FRONT AND END RESISTANCE OF A TOP CONTACT ON A DOPED SHEET

PROBLEM

A palladium film lies on graphene and covers the strip 0 ≤ x ≤ L, of width W. The model assumes that the metal dopes the graphene beneath it uniformly. The covered sheet then has a constant sheet resistance R_k, which may differ from the sheet resistance R_s of the bare channel. The interface has the contact resistivity ρ_c (resistance times area). A current I enters the covered sheet from the channel at x = 0 and leaves through the metal. No current leaves the sheet at x = L.

Show by two methods that the front resistance R_f and the end resistance R_e obey

  R_f² − R_e² = ρ_c R_k / W²  and  R_f / R_e = cosh(L/L_T), with L_T = √(ρ_c/R_k).

State what each method assumes, and then evaluate a pair of readings.

CONVENTIONS

The metal is an equipotential at zero. V(x) is the potential of the sheet relative to the metal, and i(x) is the total sheet current through the width W, positive towards +x. The two resistances are

  R_f = V(0)/I,  R_e = V(L)/I.

The resistance of the bare channel is not part of R_f. Two abbreviations are used:

  λ = L/L_T,  Z₀ = √(ρ_c R_k)/W.

(a) FIRST DERIVATION: DIFFERENTIAL EQUATION

Step 1. Local laws. A slice of length dx has the series resistance R_k dx/W, and its interface has the conductance W dx/ρ_c. Ohm's law along the sheet and conservation of charge give

  dV/dx = −(R_k/W) i,
  di/dx = −(W/ρ_c) V.

Step 2. One equation for V. Differentiating the first law and inserting the second gives

  d²V/dx² = −(R_k/W) di/dx = (R_k/ρ_c) V = V/L_T².

Step 3. Far edge. Since i(L) = 0, the first law requires dV/dx = 0 at x = L. The solutions with this property are

  V(x) = A cosh((L − x)/L_T).

Step 4. Near edge. The first law turns this potential into the current

  i(x) = −(W/R_k) dV/dx = (W A/(R_k L_T)) sinh((L − x)/L_T).

The condition i(0) = I fixes A = I R_k L_T/(W sinh λ). Because R_k L_T = √(ρ_c R_k), this is A = I Z₀/sinh λ, and therefore

  V(x) = I Z₀ cosh((L − x)/L_T)/sinh λ.

Step 5. Resistances. Setting x = 0 and x = L gives

  R_f = Z₀ coth λ,  R_e = Z₀/sinh λ.

Step 6. Result. The quotient is R_f/R_e = cosh λ. The difference of squares is

  R_f² − R_e² = Z₀² (cosh²λ − 1)/sinh²λ = Z₀² = ρ_c R_k/W².

Check 1. The current that crosses the interface is the integral of W V/ρ_c from 0 to L. It equals I, as conservation of charge demands.

Check 2. Since Z₀ = ρ_c λ/(W L), the front resistance is (ρ_c/(W L)) λ coth λ and the end resistance is (ρ_c/(W L)) λ/sinh λ. As λ → 0 at fixed ρ_c, W and L, both tend to ρ_c/(W L), the resistance of an interface that carries a uniform current density.

(b) SECOND DERIVATION: RESISTOR LADDER

Step 1. Cells. Divide the contact into N equal cells. Each cell has the total series resistance r and the shunt conductance g to the metal:

  r = R_k L/(N W),  g = W L/(N ρ_c).

Place r/2 on either side of the shunt. The products needed below are

  r/g = ρ_c R_k/W² = Z₀²,  r g = R_k L²/(N² ρ_c) = λ²/N².

Step 2. One cell. Let (V_j, I_j) be the potential and current at the right terminal of cell j, and (V_j₋₁, I_j₋₁) those at its left terminal. The middle node has the potential V_m = V_j + (r/2) I_j. Kirchhoff's laws give

  I_j₋₁ = I_j + g V_m = g V_j + (1 + rg/2) I_j,
  V_j₋₁ = V_m + (r/2) I_j₋₁ = (1 + rg/2) V_j + r(1 + rg/4) I_j.

Step 3. Hyperbolic form. Define θ > 0 and Z > 0 by

  cosh θ = 1 + rg/2,  Z² = (r/g)(1 + rg/4).

Then sinh²θ = (1 + rg/2)² − 1 = rg(1 + rg/4). It follows that Z sinh θ = r(1 + rg/4) and (sinh θ)/Z = g, so the cell equations become

  V_j₋₁ = V_j cosh θ + Z I_j sinh θ,
  I_j₋₁ = (V_j/Z) sinh θ + I_j cosh θ.

Step 4. N cells. When two such maps are applied in succession, the addition theorems of sinh and cosh add their arguments and leave Z unchanged. By induction, N cells replace θ by Nθ:

  V_0 = V_N cosh Nθ + Z I_N sinh Nθ,
  I_0 = (V_N/Z) sinh Nθ + I_N cosh Nθ.

Step 5. Open end. With I_N = 0 and I_0 = I, the resistances of the ladder are

  R_f(N) = V_0/I = Z coth Nθ,  R_e(N) = V_N/I = Z/sinh Nθ.

For every N they satisfy

  R_f(N)² − R_e(N)² = Z² = (ρ_c R_k/W²)(1 + λ²/(4N²)),
  R_f(N)/R_e(N) = cosh Nθ.

Step 6. Continuous contact. From cosh θ − 1 = 2 sinh²(θ/2) = rg/2 follows sinh(θ/2) = λ/(2N), hence

  Nθ = 2N arsinh(λ/(2N)) → λ  as N → ∞.

In the same limit Z → Z₀. The two relations of Step 5 become

  R_f² − R_e² = ρ_c R_k/W²,  R_f/R_e = cosh(L/L_T).

(c) WHAT EACH ROUTE ASSUMES

Both routes share these premises:

  • The metal is an equipotential.
  • Sheet and interface are ohmic, and the current is steady.
  • R_k and ρ_c are constant over the covered strip.
  • V depends on x alone, so the current is uniform across W.
  • The sheet current vanishes at x = L.

The first route also assumes that Ohm's law and conservation of charge hold in differential form at each x. The boundary conditions then fix the solution.

The second route assumes Kirchhoff's laws for a finite network, and it takes the continuous contact to be the limit N → ∞ of that network. It solves no differential equation.

The metal-induced doping enters both routes through R_k. The channel value R_s appears in neither.

(d) EVALUATION OF A PAIR OF READINGS

The following values are set for a model contact and are not measured properties of palladium or graphene:

  L = 1000 nm,  W = 2000 nm,
  R_f = 160 Ω,  R_e = 73 Ω,  R_s = 900 Ω.

The ratio gives the transfer length:

  λ = arcosh(R_f/R_e) = 1.42,
  L_T = L/λ = 704 nm.

The difference of squares gives Z₀ = √(R_f² − R_e²) = 142 Ω. Since √(ρ_c R_k) = W Z₀ and √(ρ_c/R_k) = L_T, multiplication and division of these two relations yield

  ρ_c = W Z₀ L_T = 2.00 × 10⁻⁶ Ω cm²,
  R_k = W Z₀/L_T = 405 Ω.

The covered sheet of this model therefore has a lower sheet resistance than the channel. If conduction is by carriers of one sign, and their mobility is assumed equal in both regions, sheet conductance is proportional to carrier density. The density beneath the metal is then R_s/R_k = 2.22 times that of the channel.

Putting R_s in place of R_k in the difference of squares would give

  W²(R_f² − R_e²)/R_s = 9.01 × 10⁻⁷ Ω cm².

This is the contact resistivity multiplied by R_k/R_s = 0.450, so it is too small here. The two readings R_f and R_e determine ρ_c and R_k together, and R_s is not needed.

The resistances R_f and R_e are plotted against the contact length L, with ρ_c = 2.00 × 10⁻⁶ Ω cm², R_k = 405 Ω and W = 2000 nm held fixed. For short contacts both approach the uniform-current value ρ_c/(W L). For long contacts R_f levels off at Z₀ = 142 Ω, while R_e falls towards zero.

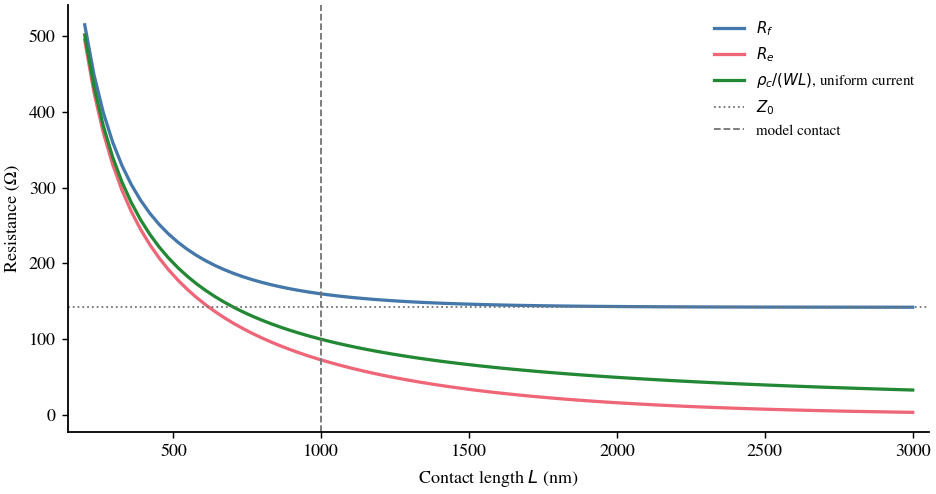

The ladder of part (b) can be evaluated for the same λ. With six cells, its difference of squares exceeds the continuous value by the fraction λ²/(4 · 6²) = 0.0140.